**Alloy-disorder scattering: the Brooks mobility and its Hall factor**

In a random alloy the band-edge energy fluctuates from site to site, and these fluctuations scatter carriers. The derivation below goes from the site energies to the scattering time, then to the drift mobility and the Hall factor. It closes with a model layer of lightly doped AlₓGa₁₋ₓN.

**1. Premises and conventions**

(a) The carriers are electrons with charge −e, where e > 0. Their band is parabolic and isotropic: E = ħ²k²/(2m), v = ħk/m, with E measured from the band edge. The symbols k, v, F, B, G and J denote vectors; k² and v² are their squared lengths.

(b) The sublattice that carries the disorder has one site per volume Ω. In AlₓGa₁₋ₓN this is the cation sublattice. Each site holds species A (here Al) with probability x and species B (here Ga) with probability 1 − x, independently of all other sites.

(c) The band-edge energy assigned to an A site differs from that of a B site by ΔU. The mean over the two species belongs to the periodic average crystal, whose electrons have the mass m. The deviation from the mean is the perturbation.

(d) The deviation acts as a contact potential on the envelope function of the electron. A site at Rᵢ with energy deviation uᵢ contributes uᵢ Ω δ(r − Rᵢ).

(e) Scattering follows Fermi's golden rule, conserves spin and is averaged over the random arrangements. Alloy disorder is the only scattering mechanism included.

(f) The layer is uniform and in a steady state. The electric field F is kept to first order, and so is the magnetic field B.

The notation avg[…] means an average over random arrangements, and ⟨…⟩ means the energy average defined in section 4. Boltzmann's constant is k_B.

**2. Strength of the disorder**

The mean site energy, measured from that of species B, is xΔU. The deviations are therefore

u = (1 − x)ΔU on an A site, with probability x,
u = −xΔU on a B site, with probability 1 − x.

Their mean is x(1 − x)ΔU − (1 − x)xΔU = 0. Their mean square is

avg[u²] = x(1 − x)²ΔU² + (1 − x)x²ΔU² = x(1 − x)ΔU².

Two different sites are independent, so avg[uᵢuⱼ] = avg[uᵢ] avg[uⱼ] = 0 for i ≠ j.

The envelope functions are plane waves normalised in the crystal volume V, namely exp(ik·r)/√V. With the contact potential, the matrix element between k and k′ is

M = (Ω/V) Σᵢ uᵢ exp[i(k − k′)·Rᵢ].

Its squared magnitude is a double sum over sites i and j. After averaging, the terms with i ≠ j vanish. In the terms with i = j the phase factors cancel. There are V/Ω sites, which gives

avg[|M|²] = (Ω²/V²)(V/Ω) x(1 − x)ΔU² = x(1 − x)ΩΔU²/V.

It is convenient to collect the alloy parameters in one quantity:

S = x(1 − x)ΩΔU², so that avg[|M|²] = S/V. (1)

The result does not depend on k or k′. An electron is thus scattered with equal probability into every direction on its energy surface.

**3. Scattering time**

The golden rule gives the transition rate

W(k, k′) = (2π/ħ)(S/V) δ(E − E′).

The total rate is the sum over all final states k′ of the same spin. Let g(E) be the density of states per unit volume, per unit energy and for one spin direction. The number of k states per unit volume in a shell of radius |k| is 4πk² d|k|/(2π)³. Dividing by dE = (ħ²|k|/m) d|k| and inserting |k| = √(2mE)/ħ yields

g(E) = m|k|/(2π²ħ²) = m^(3/2) E^(1/2)/(√2 π²ħ³). (2)

The sum over final states becomes V∫g(E′)dE′, and the delta function sets E′ = E:

1/τ(E) = (2π/ħ) S g(E) = √2 S m^(3/2) E^(1/2)/(πħ⁴).

Hence

τ(E) = A E^(−1/2), with A = πħ⁴/(√2 S m^(3/2)). (3)

The energy dependence comes from the density of states: a faster electron finds more final states and is scattered sooner.

It remains to show that this τ is the time that enters the transport equation. The collision term of the Boltzmann equation, with occupied final states excluded, is

C = Σ W(k, k′){f(k′)[1 − f(k)] − f(k)[1 − f(k′)]} = Σ W(k, k′)[f(k′) − f(k)],

where the sum runs over k′ and the symmetry W(k, k′) = W(k′, k) was used. The products f(k)f(k′) have cancelled.

Write f = f₀ + f₁. The equilibrium function f₀ depends on energy alone, and the collisions conserve energy, so f₀ contributes nothing. Let f₁ be odd in k, as the solution in section 4 will be. Since W is even in k′, the sum of W(k, k′)f₁(k′) vanishes. What remains is

C = −f₁(k) Σ W(k, k′) = −f₁(k)/τ(E). (4)

So the relaxation time equals the inverse of the total scattering rate, with no further angular weight.

**4. Current in weak electric and magnetic fields**

The force on an electron is −e(F + v × B), and the steady, uniform Boltzmann equation reads

−(e/ħ)(F + v × B)·∇ₖf = −f₁/τ.

Define P(E) = −∂f₀/∂E, which is positive. Then ∇ₖf₀ = −ħvP. In the electric term f₀ suffices to first order in F, and this term equals eP v·F. In the magnetic term f₀ drops out because (v × B)·v = 0, so f₁ must be kept there.

Try f₁ = v·G(E), which is odd in k. Its gradient is

∇ₖf₁ = (ħ/m)G + ħv(v·dG/dE).

The second part is parallel to v and again drops out of the magnetic term. With (v × B)·G = v·(B × G), the Boltzmann equation becomes

eP v·F − (e/m) v·(B × G) = −v·G/τ.

This holds for every direction of v if

G = −eτP F + (eτ/m) B × G.

Inserting the zero-field solution into the last term gives, to first order in B,

G = −eτP [F + (eτ/m) B × F]. (5)

The current density counts both spin directions. Averaging over directions replaces v(v·G) by (v²/3)G, and v² = 2E/m. Therefore

J = −2e ∫ g (v²/3) G dE = (4e²/3m) ∫ g E τP [F + (eτ/m) B × F] dE.

The electron density can be brought to a similar form. Because g is proportional to E^(1/2), the integral of g from 0 to E is (2/3)gE. Integration by parts then gives

n = 2∫ g f₀ dE = (4/3)∫ g E P dE.

The boundary terms vanish, since gE is zero at E = 0 and f₀ decays exponentially at high energy. This suggests the energy average

⟨a⟩ = ∫ a(E) E^(3/2) P dE / ∫ E^(3/2) P dE, (6)

with both integrals from 0 to ∞. The current density is now

J = (ne²/m)[⟨τ⟩F + (e/m)⟨τ²⟩ B × F]. (7)

Without a magnetic field J = neμF, so the drift mobility is

μ = e⟨τ⟩/m. (8)

For the Hall effect, let B point along axis 3 and let the current flow along axis 1. No current flows along axis 2. The components of B × F along axes 1 and 2 are −BF₂ and BF₁, where B now stands for the field component along axis 3. The condition J₂ = 0 gives

F₂ = −(eB/m)(⟨τ²⟩/⟨τ⟩)F₁.

To first order in B, J₁ = (ne²/m)⟨τ⟩F₁. The Hall coefficient, defined by R_H = F₂/(J₁B), follows as

R_H = −r_H/(ne), with r_H = ⟨τ²⟩/⟨τ⟩². (9)

The number r_H is the Hall factor. The Hall mobility is the product of |R_H| and the conductivity neμ, which equals r_Hμ.

**5. Nondegenerate carriers: the Brooks mobility**

For nondegenerate carriers f₀ is proportional to exp(−E/k_BT). Then P is proportional to the same exponential, and its prefactor cancels in equation (6). With s = E/(k_BT) and τ = A E^(−1/2),

⟨τ⟩ = A(k_BT)^(−1/2) ∫ s e^(−s) ds / ∫ s^(3/2) e^(−s) ds.

The integrals are gamma functions: Γ(2) = 1 in the numerator and Γ(5/2) = 3√π/4 in the denominator. Thus

⟨τ⟩ = [4/(3√π)] A (k_BT)^(−1/2). (10)

Inserting A from equation (3) into μ = e⟨τ⟩/m gives

μ = (e/m) × [4/(3√π)] × πħ⁴/[√2 S m^(3/2)(k_BT)^(1/2)].

The numerical factors combine to 4√π/(3√2) = 2√(2π)/3. The powers of the mass combine to m^(5/2). Writing out S, we obtain

μ = [2√(2π)/3] eħ⁴ / [x(1 − x) Ω ΔU² m^(5/2) (k_BT)^(1/2)]. (11)

This is the Brooks alloy-limited mobility. At fixed m, Ω and ΔU it falls as T^(−1/2). Under the same conditions it is lowest at x = 1/2, where x(1 − x) has its maximum.

Two conventions affect the prefactor. First, Ω is the volume per disordered site. If the volume of a cell with two such sites were inserted instead, the calculated mobility would be halved. Second, g counts one spin direction, because the scattering conserves spin. Counting both directions as final states would also halve the mobility.

**6. The Hall factor**

The average of τ² requires one more integral. Since τ² = A²/E,

⟨τ²⟩ = [A²/(k_BT)] ∫ s^(1/2) e^(−s) ds / ∫ s^(3/2) e^(−s) ds = [A²/(k_BT)] Γ(3/2)/Γ(5/2).

Dividing by ⟨τ⟩² = [A²/(k_BT)] [Γ(2)/Γ(5/2)]² removes A and the temperature:

r_H = Γ(3/2)Γ(5/2)/[Γ(2)]² = (√π/2)(3√π/4) = 3π/8. (12)

Its value is 1.178. The Hall factor is thus independent of the alloy parameters and of temperature. It follows from the exponent −1/2 in τ(E) together with the nondegenerate distribution.

**7. Any degree of degeneracy**

The same scattering time can be averaged with the Fermi–Dirac function

f₀ = 1/[1 + exp(s − η)], with η = E_F/(k_BT),

where the Fermi level E_F is measured from the band edge. Define the Fermi–Dirac integrals by

Φⱼ(η) = [1/Γ(j + 1)] ∫ sʲ/[1 + exp(s − η)] ds,

with limits 0 and ∞. Three integrations by parts supply what is needed:

∫ s(−df₀/ds) ds = ∫ f₀ ds = ln(1 + e^η),
∫ s^(3/2)(−df₀/ds) ds = (3/2)∫ s^(1/2) f₀ ds = Γ(5/2) Φ_{1/2}(η),
∫ s^(1/2)(−df₀/ds) ds = (1/2)∫ s^(−1/2) f₀ ds = Γ(3/2) Φ_{−1/2}(η).

The first two give ⟨τ⟩, and all three give r_H:

μ(η) = μ_B ln(1 + e^η)/Φ_{1/2}(η), (13)

r_H(η) = (3π/8) Φ_{1/2}(η) Φ_{−1/2}(η)/[ln(1 + e^η)]². (14)

Here μ_B is the nondegenerate mobility of equation (11). For η → −∞, the logarithm and both Fermi–Dirac integrals approach e^η. Equations (13) and (14) then return μ_B and 3π/8.

**8. The degenerate limit**

For η → ∞ the occupation f₀ becomes a step at the Fermi level, and P becomes a delta function there. Every energy average then takes the value of its argument at E_F:

⟨τ⟩ = τ(E_F), ⟨τ²⟩ = τ(E_F)².

The Hall factor therefore tends to 1. For the mobility we need E_F as a function of density. Filling both spin directions up to E_F gives

n = 2∫ g dE = (2mE_F)^(3/2)/(3π²ħ³),

with the integral from 0 to E_F, and so

E_F^(1/2) = ħ(3π²n)^(1/3)/√(2m).

Inserting this into μ = eA/(m E_F^(1/2)) yields

μ = πeħ³ / [x(1 − x) Ω ΔU² m² (3π²n)^(1/3)]. (15)

At fixed n, m, Ω and ΔU this mobility is independent of temperature. It scales as n^(−1/3), because a higher density raises the Fermi level and with it the density of final states.

The two limits have a common origin. The scattering rate is proportional to the speed of the electron. In the nondegenerate gas the typical speed grows as T^(1/2); in the degenerate gas the speed at the Fermi level grows as n^(1/3). The mobility falls with the same powers.

**9. Numerical illustration: a lightly doped Al0.6Ga0.4N layer**

Take a model layer with Al fraction x = 0.6, temperature T = 300 K and electron density n = 10¹⁶ cm⁻³. The remaining parameters are assumed for the model:

effective mass m = 0.3 mₑ, where mₑ is the free-electron mass,
volume per cation site Ω = 0.022 nm³,
site-energy difference ΔU = 1.5 eV.

**Check the distribution.** The effective density of states is N_c = 2[mk_BT/(2πħ²)]^(3/2) = 4.12 × 10¹⁸ cm⁻³. The density obeys n = N_cΦ_{1/2}(η), and here n/N_c = 0.00243. Solving for the reduced Fermi level gives η = −6.02. With this value, equation (13) differs from equation (11) by a relative amount of 4 × 10⁻⁴, so the nondegenerate formula serves for this layer.

The mobility of equation (13) stays level at low density and then bends down towards the degenerate limit of equation (15). It is plotted against n with both limits, at x = 0.6, T = 300 K, m = 0.3 mₑ, Ω = 0.022 nm³ and ΔU = 1.5 eV. The limits cross at n = 7.29 × 10¹⁸ cm⁻³, where the full result lies below both.

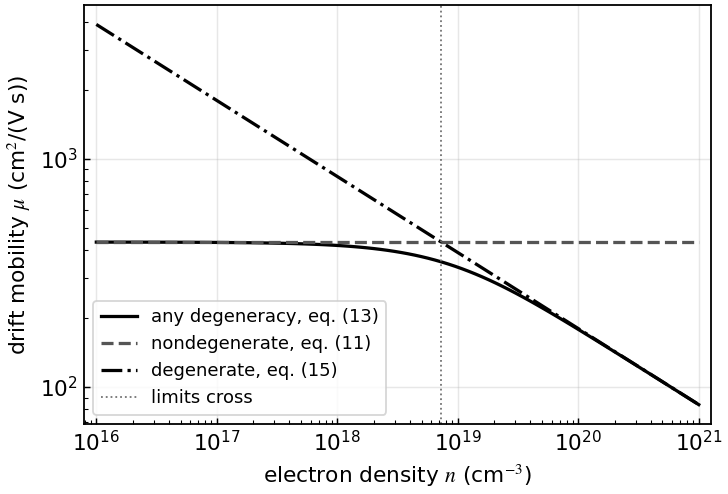

**Find the disorder strength.** The composition factor is x(1 − x) = 0.24. Equation (1) then gives S = 0.0119 eV² nm³.

**Find the scattering time.** At E = k_BT, equation (3) gives τ = 9.80 × 10⁻¹⁴ s. The energy average of equation (10) multiplies this by 4/(3√π), with the result ⟨τ⟩ = 7.37 × 10⁻¹⁴ s.

**Find the mobility.** From μ = e⟨τ⟩/m, or directly from equation (11),

μ = 432 cm²/(V s).

**Translate to a Hall measurement.** With r_H = 3π/8, the Hall mobility of the model is

r_Hμ = 509 cm²/(V s).

If the density is read from the Hall coefficient as 1/(e|R_H|), the reading is n/r_H = 8.49 × 10¹⁵ cm⁻³, which lies below the true density of the model. Multiplying this reading by r_H recovers n, and dividing the Hall mobility by r_H recovers the drift mobility.